# Iron residue at a regrown n-type InP interface: how the barrier responds

**The setting, made definite.** n-type InP is regrown on n-type InP, beside a semi-insulating layer. That layer lies to the side, and the potential is taken to vary along the growth direction $x$ alone. The iron residue is modelled as a sheet of single acceptors at $x=0$, with areal density $N_s$. Both sides have the same uniform density $N_d$ of ionised donors and are thicker than the depleted zones. These zones contain no free carriers, and the material beyond them is neutral.

Here $q>0$ is the elementary charge, $\varepsilon$ the permittivity, and $\phi$ the bulk potential minus the potential at $x=0$. A positive $\phi$ raises the electron bands at the sheet by $q\phi$.

**Beside "depletes $N_s/(2N_d)$ on each side".** Neutrality requires $2N_dw=N_s$ when every acceptor is charged, so $w=N_s/(2N_d)$. By symmetry each side receives half the flux, and the field beside the sheet has magnitude $qN_s/(2\varepsilon)$. It falls linearly to zero at distance $w$. The barrier is the area of that triangle:

$$\phi_0=\frac12\,\frac{qN_s}{2\varepsilon}\,\frac{N_s}{2N_d}=\frac{qN_s^2}{8\varepsilon N_d}.$$

**Beside "fully charged".** Let the acceptor level lie $\Delta$ below the Fermi level when the bands are flat. The barrier lifts it by $q\phi$. With equal statistical weights assumed for the neutral and charged states, the charged fraction is

$$y=\frac{1}{1+\exp[(q\phi-\Delta)/k_BT]}.$$

Full charging therefore requires $\Delta-q\phi\gg k_BT$.

**The starting point.** Take $N_s=$ 10¹² cm$^{-2}$, $N_d=$ 10¹⁷ cm$^{-3}$ and $T=$ 300 K. The static dielectric constant of InP is 12.34 (300 K, compiled value, Rakita 2019). The model uses an assumed $\Delta=$ 0.5 eV. Then $w=$ 50 nm and $\phi_0=$ 0.183 V. The neutral fraction at this barrier is 4.8 × 10⁻⁶, so the sheet is treated as fully charged.

## The question

From this starting point, one condition is changed at a time. Which way does the barrier move, and by how much, if

1. the iron density is halved;
2. the donor density is doubled;
3. the same iron is spread evenly over 30 nm;
4. the iron density is doubled?

## Predictions by reasoning

**1. Half the iron: the barrier falls to one quarter.** The field beside the sheet halves, and so does the depleted width. The triangle loses a factor of two in height and another in base.

**2. Twice the donors: the barrier falls to one half.** The sheet charge fixes the field beside it, so the triangle keeps its height. The donors balance that charge within half the distance. Charging stays secure: $q\phi$ falls, while the larger bulk electron density raises the Fermi level relative to the conduction band and hence increases $\Delta$.

**3. Spread iron: the barrier falls.** The total charge is unchanged, so depletion still ends at $w$ from the centre. The field now starts from zero at the centre and reaches its peak at the edge of the iron layer, which removes area from the triangle.

**4. Twice the iron: the barrier rises, but by less than a factor of four.** Full charging would give $4\phi_0$ and lift the level above the Fermi level, contradicting full charging. Some acceptors must stay neutral.

## Predictions by calculation

**Changes 1 and 2.** Substitution gives $\phi_0/4=$ 0.0458 V and $\phi_0/2=$ 0.0916 V.

**Change 3.** For iron of thickness $t<2w$, the charge density is $\rho=q(N_d-N_s/t)$ for $|x|<t/2$ and $\rho=qN_d$ from there to $w$. Integrating Poisson's equation twice, with zero field at $w$, gives

$$\phi=\frac1\varepsilon\int_0^w x\,\rho(x)\,dx=\phi_0\left(1-\frac{t}{2w}\right).$$

The barrier is 0.128 V. The bands are highest at the centre, and even there they lie lower than at the original sheet, so the acceptors remain at least as fully charged as before.

**Change 4.** If a fraction $y$ of the doubled density is charged, then $\phi=4\phi_0y^2$. The occupation law becomes

$$y\left[1+\exp\frac{4q\phi_0y^2-\Delta}{k_BT}\right]=1.$$

The left side increases with $y$. At $y=1/2$, where $\phi=\phi_0$, it is below 1 because $q\phi_0<\Delta$. At $y=\sqrt{\Delta/(4q\phi_0)}$, where $q\phi=\Delta$, it equals $2y$, which exceeds 1 for the same reason. The new barrier thus lies between $\phi_0$ and $\Delta/q$. The root is $y=$ 0.796, giving $\phi=$ 0.465 V, a rise by a factor of 2.54. Assuming full charge would have given 0.733 V.

The barrier follows the full-charge parabola at low iron density, then bends away from it and flattens as it nears $\Delta/q$. Both curves show $\phi$ against $N_s$ for an iron sheet, one with every acceptor charged and the other with the charged fraction set by the occupation law. The donor density is held at 10¹⁷ cm$^{-3}$, the temperature at 300 K and $\Delta$ at 0.5 eV.

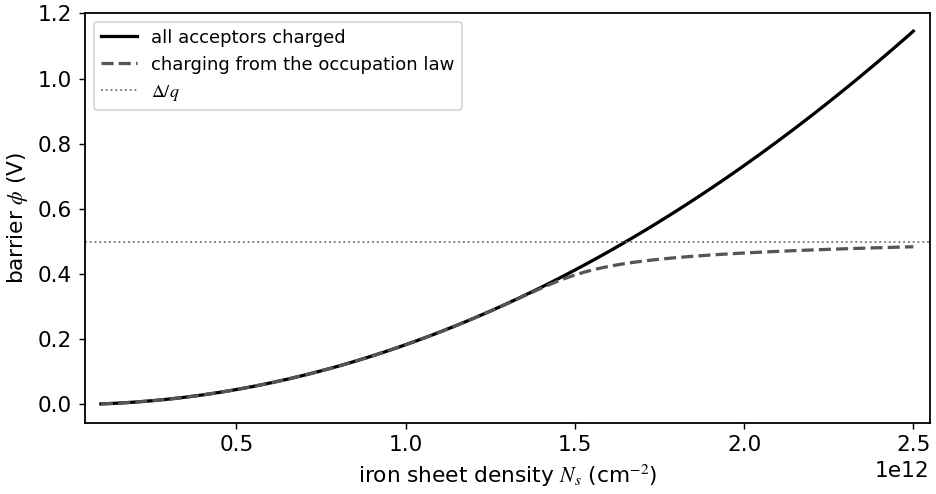

## The answers side by side

Widths are measured from the centre of the iron to one depletion edge.

| Condition | Width (nm) | Barrier (V) |
|---|---:|---:|
| Starting point | 50 | 0.183 |
| Iron halved | 25 | 0.0458 |
| Donors doubled | 25 | 0.0916 |
| Iron spread | 50 | 0.128 |
| Iron doubled | 79.6 | 0.465 |

Changes 1 and 2 give the same width but different barriers: halving the iron also halves the field beside the sheet, whereas doubling the donors leaves that field unchanged.